# Threshold of a double-gate channel at the peak of $d^2Q/dV_g^2$

We define the threshold voltage $V_t$ of an undoped double-gate channel as the gate voltage at which the gate capacitance rises fastest, that is, at which the second derivative of the channel charge has its maximum. A model with two sites and one level on each locates this maximum in closed form. We solve that model, extend its result to any thin body with a uniform potential, and then compare it with a body in which the potential is resolved across the thickness.

## Premises and conventions

The body occupies $-t/2\le x\le t/2$ and has permittivity $\varepsilon_s$. Each face carries an oxide of capacitance $C_{ox}$ per unit area, so $C_{ox}$ refers to **one** gate. The charge $Q>0$ is the magnitude of the electron charge per unit area in the **whole** body, induced by both gates together. The elementary charge is $q$, and $\phi_t=kT/q$ is the thermal voltage.

Energies are measured from the Fermi level of the source. The potential $\psi$ is defined so that the intrinsic level of the body lies at $-q\psi$. The electron quasi-Fermi level lies at $-qV$, where $V$ is the channel voltage at the cross-section considered. The gate work function exceeds that of the intrinsic body by $q\Delta\phi$. The voltage across an oxide is then $V_g-\Delta\phi-\psi_s$, where $\psi_s$ is the potential at the adjoining face.

The following premises hold throughout.

1. The channel is long: the field along it is omitted from Gauss's law, and $V$ is constant across the body. Derivatives with respect to $V_g$ are taken at fixed $V$.
2. The two gates have the same voltage, work function and oxide, and there are no fixed charges or traps.
3. The body contains no dopants, and holes are omitted.
4. The electrons obey Boltzmann statistics.

## The two-site model

Place one site at each face of the body. A site is a sheet with $N/2$ electron states per unit area, all at one energy $E_L$ above the local intrinsic level. Between the sheets lies charge-free dielectric of capacitance $C_s=\varepsilon_s/t$ per unit area. If site $j$ has potential $\psi_j$, its electron charge has the magnitude

$$
Q_j=\frac{q n_0}{2}\,e^{(\psi_j-V)/\phi_t},\qquad n_0=N e^{-E_L/kT},\qquad j=1,2. \tag{1}
$$

Gauss's law at the two sheets gives

$$
\begin{aligned}
C_{ox}(V_g-\Delta\phi-\psi_1)-C_s(\psi_1-\psi_2)&=Q_1,\\
C_{ox}(V_g-\Delta\phi-\psi_2)-C_s(\psi_2-\psi_1)&=Q_2.
\end{aligned} \tag{2}
$$

Subtracting the second equation from the first leaves

$$
-(C_{ox}+2C_s)(\psi_1-\psi_2)=Q_1-Q_2 .
$$

By (1), $Q_1-Q_2$ has the sign of $\psi_1-\psi_2$, while the left side has the opposite sign. Both must therefore vanish, and $\psi_1=\psi_2\equiv\psi$. The potential drop inside the body is zero in this model at every gate voltage, and $C_s$ leaves the problem.

Adding the two equations gives $V_g-\Delta\phi=\psi+Q/2C_{ox}$, with $Q=Q_1+Q_2$. Eliminating $\psi$ by means of (1), we obtain

$$
V_g=\Delta\phi+V+\phi_t\ln\frac{Q}{q n_0}+\frac{Q}{2C_{ox}}. \tag{3}
$$

The logarithm is the potential needed to populate the level, and the last term is the voltage across either oxide.

### Solution in closed form

Introduce a reduced charge and a reduced gate voltage,

$$
u=\frac{Q}{2C_{ox}\phi_t},\qquad
v=\frac{V_g-\Delta\phi-V}{\phi_t}-\ln\frac{2C_{ox}\phi_t}{q n_0}. \tag{4}
$$

Equation (3) becomes a relation without parameters:

$$
v=u+\ln u,\qquad u=W(e^{v}). \tag{5}
$$

Here $W$ is the principal branch of the Lambert function, defined by $We^{W}=z$ for argument $z>0$. Since $v$ rises monotonically from $-\infty$ to $+\infty$ with $u$, each gate voltage has one solution. The charge grows as $e^{v}$ for $u\ll1$, and $u/v\to1$ for large $v$.

From (5), $dv/du=(1+u)/u$, so that $d/dv=[u/(1+u)]\,d/du$. Applying this operator three times gives

$$
\frac{du}{dv}=\frac{u}{1+u},\qquad
\frac{d^2u}{dv^2}=\frac{u}{(1+u)^3},\qquad
\frac{d^3u}{dv^3}=\frac{u\,(1-2u)}{(1+u)^5}. \tag{6}
$$

In physical units, $dQ/dV_g=2C_{ox}\,du/dv$ and $d^2Q/dV_g^2=(2C_{ox}/\phi_t)\,d^2u/dv^2$.

### The peak

The third derivative in (6) is positive for $u<1/2$ and negative for $u>1/2$. The second derivative thus has a single maximum, at $u=1/2$, where $v=1/2-\ln2$. In (4) the $\ln 2$ cancels the factor 2 inside the logarithm, and the charge and gate voltage at the peak are

$$
Q_t=C_{ox}\phi_t,\qquad
V_t=\Delta\phi+V+\phi_t\left[\ln\frac{C_{ox}\phi_t}{q n_0}+\frac12\right]. \tag{7}
$$

Each site then holds $C_{ox}\phi_t/2$, so each oxide carries the voltage $\phi_t/2$. This is the origin of the term $1/2$ in the bracket. At the peak, (6) also gives

$$
\frac{dQ}{dV_g}=\frac23\,C_{ox},\qquad
\frac{d^2Q}{dV_g^2}=\frac{8}{27}\,\frac{C_{ox}}{\phi_t}. \tag{8}
$$

The first of these values follows also from a series circuit. The two oxides in parallel have the capacitance $2C_{ox}$, and they lie in series with the capacitance of the electrons, $dQ/d\psi=Q/\phi_t$. At threshold the latter equals $C_{ox}$, and the series combination has reached one third of its limiting value $2C_{ox}$.

The width of the peak has a closed form as well. Setting $u/(1+u)^3$ equal to $2/27$, half its maximum, gives

$$
2u^3+6u^2-21u+2=(u-2)(2u^2+10u-1)=0 .
$$

The positive roots are $u_-=(3\sqrt3-5)/2$ and $u_+=2$. By (5), the full width at half maximum on the gate-voltage axis is

$$
\Delta V_g=\phi_t\left[2-u_-+\ln\frac{2}{u_-}\right], \tag{9}
$$

or 4.92 thermal voltages. It is independent of $C_{ox}$, $N$ and $E_L$.

## The general statement for a uniform potential

Consider now a body with any number of levels, having $N_j$ states per unit area at energies $E_j$ above the intrinsic level. Take as a further premise that the potential is uniform across the body, so that all levels shift together by $-q\psi$. The Boltzmann factor $e^{(\psi-V)/\phi_t}$ is then common to all of them, and

$$
Q=qn_0\,e^{(\psi-V)/\phi_t},\qquad n_0=\sum_j N_j\,e^{-E_j/kT}. \tag{10}
$$

By symmetry each gate still supplies $Q/2$. Equation (3) is therefore unchanged, and so are its consequences (7) to (9). The spectrum enters through the single number $n_0$, which displaces the curve along the voltage axis and leaves its shape alone.

For a bulk conduction band the electron density is $n=n_i e^{(\psi-V)/\phi_t}$, where $n_i$ is the intrinsic density. Hence $n_0=n_it$, and the general statement reads: **in an undoped symmetric body with uniform potential, $d^2Q/dV_g^2$ peaks at $Q=C_{ox}kT/q$, and the threshold is**

$$
V_t=\Delta\phi+V+\frac{kT}{q}\left[\ln\frac{C_{ox}\,kT}{q^2 n_i t}+\frac12\right]. \tag{11}
$$

The two-site model reproduces this body at every gate voltage if its level is put at the conduction-band edge, $E_L=E_c-E_i$, and is given $N=N_ct$ states. Here $N_c$ is the effective density of states of the band, and $n_i=N_c e^{-(E_c-E_i)/kT}$.

According to (11), halving $t$ raises $V_t$ by $\phi_t\ln2$, because the same sheet charge must be held by half as many states. Doubling $C_{ox}$ raises $V_t$ by the same amount, because the peak moves to twice the charge.

Equation (10) also covers a quantized body. Take hard walls at the faces and a parabolic band with one mass $m_x$ for motion across the body. That motion contributes to $N_c$ the factor

$$
\int_{-\infty}^{\infty}\frac{dk_x}{2\pi}\,e^{-\hbar^2k_x^2/2m_xkT}=\frac1\lambda,\qquad
\lambda=\frac{h}{\sqrt{2\pi m_xkT}} .
$$

Confinement replaces this integral by $1/t$ times a sum over subbands at energies $j^2E_1$ above the band edge, with $E_1=\pi^2\hbar^2/2m_xt^2$. Thus

$$
n_0=n_it\,S,\qquad S=\frac{\lambda}{t}\sum_{j=1}^{\infty}e^{-j^2E_1/kT}. \tag{12}
$$

By (7), the threshold shifts by $-\phi_t\ln S$ from the value (11), while $Q_t$ remains $C_{ox}\phi_t$.

## Comparison with a resolved potential

To find what the premise of a uniform potential requires, return to the bulk density of states and let $\psi$ depend on $x$. Poisson's equation is

$$
\frac{d^2\psi}{dx^2}=\frac{qn_i}{\varepsilon_s}\,e^{(\psi-V)/\phi_t}.
$$

Substitution confirms the symmetric solution

$$
\psi(x)=V+\phi_t\ln\left[\frac{8\varepsilon_s\phi_t}{qn_it^2}\,
\frac{\beta^2}{\cos^2(2\beta x/t)}\right],\qquad 0<\beta<\frac{\pi}{2}. \tag{13}
$$

The field at the faces gives $Q=2\varepsilon_s\psi'(t/2)=8C_s\phi_t\,\beta\tan\beta$. With this charge, the surface potential satisfies

$$
e^{(\psi_s-V)/\phi_t}=\frac{Q}{qn_it}\,\frac{2\beta}{\sin2\beta}.
$$

Insert this into $V_g-\Delta\phi=\psi_s+Q/2C_{ox}$ and use the variables (4) with $n_0=n_it$. The result is

$$
v=u+\ln u+\ln\frac{2\beta}{\sin2\beta},\qquad
\beta\tan\beta=ru,\qquad
r=\frac{C_{ox}t}{4\varepsilon_s}. \tag{14}
$$

The resolved body differs from the two-site model by one term, governed by the single parameter $r$. For small $\beta$ this term is $2\beta^2/3+O(\beta^4)$, and $\beta^2=ru+O(r^2)$ at fixed $u$. Therefore

$$
v=\ln u+au+O(r^2),\qquad a=1+\tfrac23r. \tag{15}
$$

To this order, $v+\ln a=au+\ln(au)$, which is (5) for the variable $au$. The peak lies at $au=1/2$, so that

$$
Q_t\simeq\frac{C_{ox}\phi_t}{a},\qquad
V_t\simeq V_t^{(0)}-\phi_t\ln a, \tag{16}
$$

where $V_t^{(0)}$ is the value (11). The general statement is thus the limit $r\to0$ of the resolved body, and its leading correction is $-\tfrac23r\phi_t$.

The correction is negative, although the extra term in (14) is positive. At $u=1/2$ that term adds $r/3$ to $v$. The peak, however, moves by $-r/3$ in $u$ along a curve of slope $dv/du=3$, which subtracts $r$.

The two-site model yields (16) if each sheet is moved a depth $d$ into the body. The argument for $\psi_1=\psi_2$ is unchanged, and $C_{ox}$ is replaced by

$$
C_d=\left(\frac1{C_{ox}}+\frac{d}{\varepsilon_s}\right)^{-1}.
$$

The choice $d=t/6$ makes $C_d=C_{ox}/a$. This depth follows from the potential of a uniformly spread charge, $\psi_s-\psi(x)=Q\,(t^2/4-x^2)/2\varepsilon_st$. Its average over the body is $Qt/12\varepsilon_s$, which is the drop produced by the charge $Q/2$ across a thickness $t/6$.

Without expansion in $r$, equations (14) give $u$ and $v$ as functions of $\beta$. With $d/dv=(dv/d\beta)^{-1}d/d\beta$, the peak is found as the root $\beta_t$ of $d^3u/dv^3=0$. By (13), the drop from face to centre at that point is $-2\phi_t\ln\cos\beta_t$.

## Numbers for a germanium body

Take $t$ = 6 nm, $T$ = 300 K and an equivalent oxide thickness $t_{eq}$ = 2 nm on each face, referred to an assumed relative permittivity $\kappa_{ox}$ = 3.9. Then $C_{ox}=\kappa_{ox}\varepsilon_0/t_{eq}$ = 0.0173 F/m² and $\phi_t$ = 25.85 mV.

For the body we use compiled values for bulk germanium at this temperature: the band gap $E_g$ = 0.66 eV (Wing 2021) and the relative permittivity 16.2 (Ioffe Institute). The effective densities of states are assumed model parameters, $N_c$ = 10¹⁹ cm⁻³ and $N_v$ = 5 × 10¹⁸ cm⁻³, so the threshold voltages below are those of the model. They give

$$
n_i=\sqrt{N_cN_v}\;e^{-E_g/2kT},
$$

which is 2.02 × 10¹³ cm⁻³. The equivalent two-site model has $N$ = 6.00 × 10¹² cm⁻² states at $E_L$ = 339 meV, and $n_0$ = 1.21 × 10⁷ cm⁻². Equations (4) to (6) give the following points.

| Point | $u$ | $Q/q$ (cm⁻²) | $V_g-\Delta\phi-V$ (mV) | $(dQ/dV_g)/2C_{ox}$ |
|---|---|---|---|---|
| Lower half maximum | 0.0981 | 5.46 × 10¹⁰ | 220.0 | 0.0893 |
| Peak | 1/2 | 2.79 × 10¹¹ | 272.5 | 1/3 |
| Upper half maximum | 2 | 1.11 × 10¹² | 347.1 | 2/3 |

The peak is 127 mV wide. At threshold the mean electron density is $Q_t/qt$ = 4.64 × 10¹⁷ cm⁻³, and the occupancy of the level is $Q_t/qN$ = 0.0464. At $V=0$ the mass-action law puts the ratio of the omitted holes to the electrons at $(n_i/n)^2$ = 1.9 × 10⁻⁹.

For this stack $r$ = 0.181. The resolved body has its peak at $\beta_t$ = 0.282, where the potential drops by 2.08 mV from face to centre. The three descriptions compare as follows.

| Description | $Q_t/C_{ox}\phi_t$ | $V_t-\Delta\phi-V$ (mV) | Peak of $d^2Q/dV_g^2$ (F m⁻² V⁻¹) |
|---|---|---|---|
| Two sites at the faces, equal to (11) | 1 | 272.5 | 0.198 |
| Two sites at depth $t/6$, (16) | 0.893 | 269.6 | 0.177 |
| Resolved body, (14) | 0.905 | 270.1 | 0.178 |

The charge at the peak of the resolved body lies 9.5 percent below $C_{ox}\phi_t$, and its threshold lies 2.4 mV below (11). Moving the two sites to the depth $t/6$ reduces the difference in threshold to 0.50 mV.

Finally, quantize the uniform-potential body with an assumed mass $m_x$ of 0.2 free-electron masses. Equation (12) gives $E_1$ = 52.2 meV and $S$ = 0.213, which raises the threshold by 40.0 mV at unchanged $Q_t$. For these parameters the shift from confinement is more than ten times the shift from the internal potential drop, and the two-site formula (7) contains it through the value of $n_0$.

The second derivative $d^2Q/dV_g^2$ is plotted against gate voltage for the three descriptions and for the quantized body, at $t$ = 6 nm, $t_{eq}$ = 2 nm and $T$ = 300 K. Resolving the potential lowers the peak from 0.198 to 0.178 F m⁻² V⁻¹ but hardly moves it, and the two sites at depth $t/6$ follow this curve closely. Confinement displaces the curve of the two sites at the faces by 40.0 mV and leaves its height and shape unchanged.

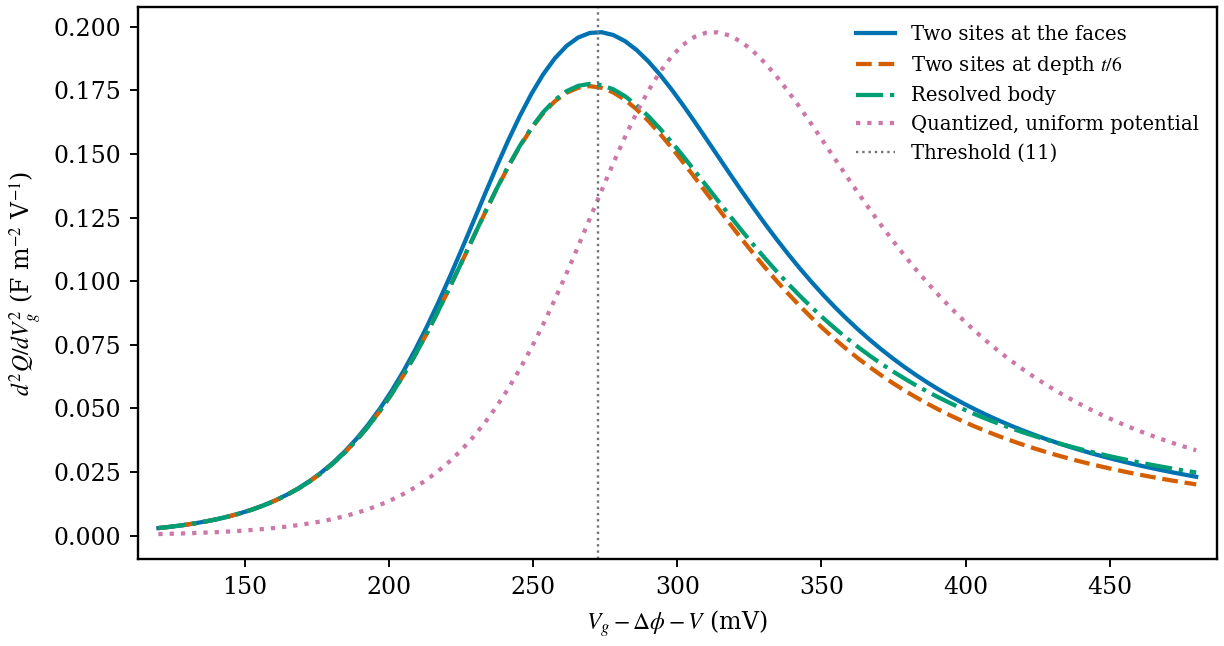

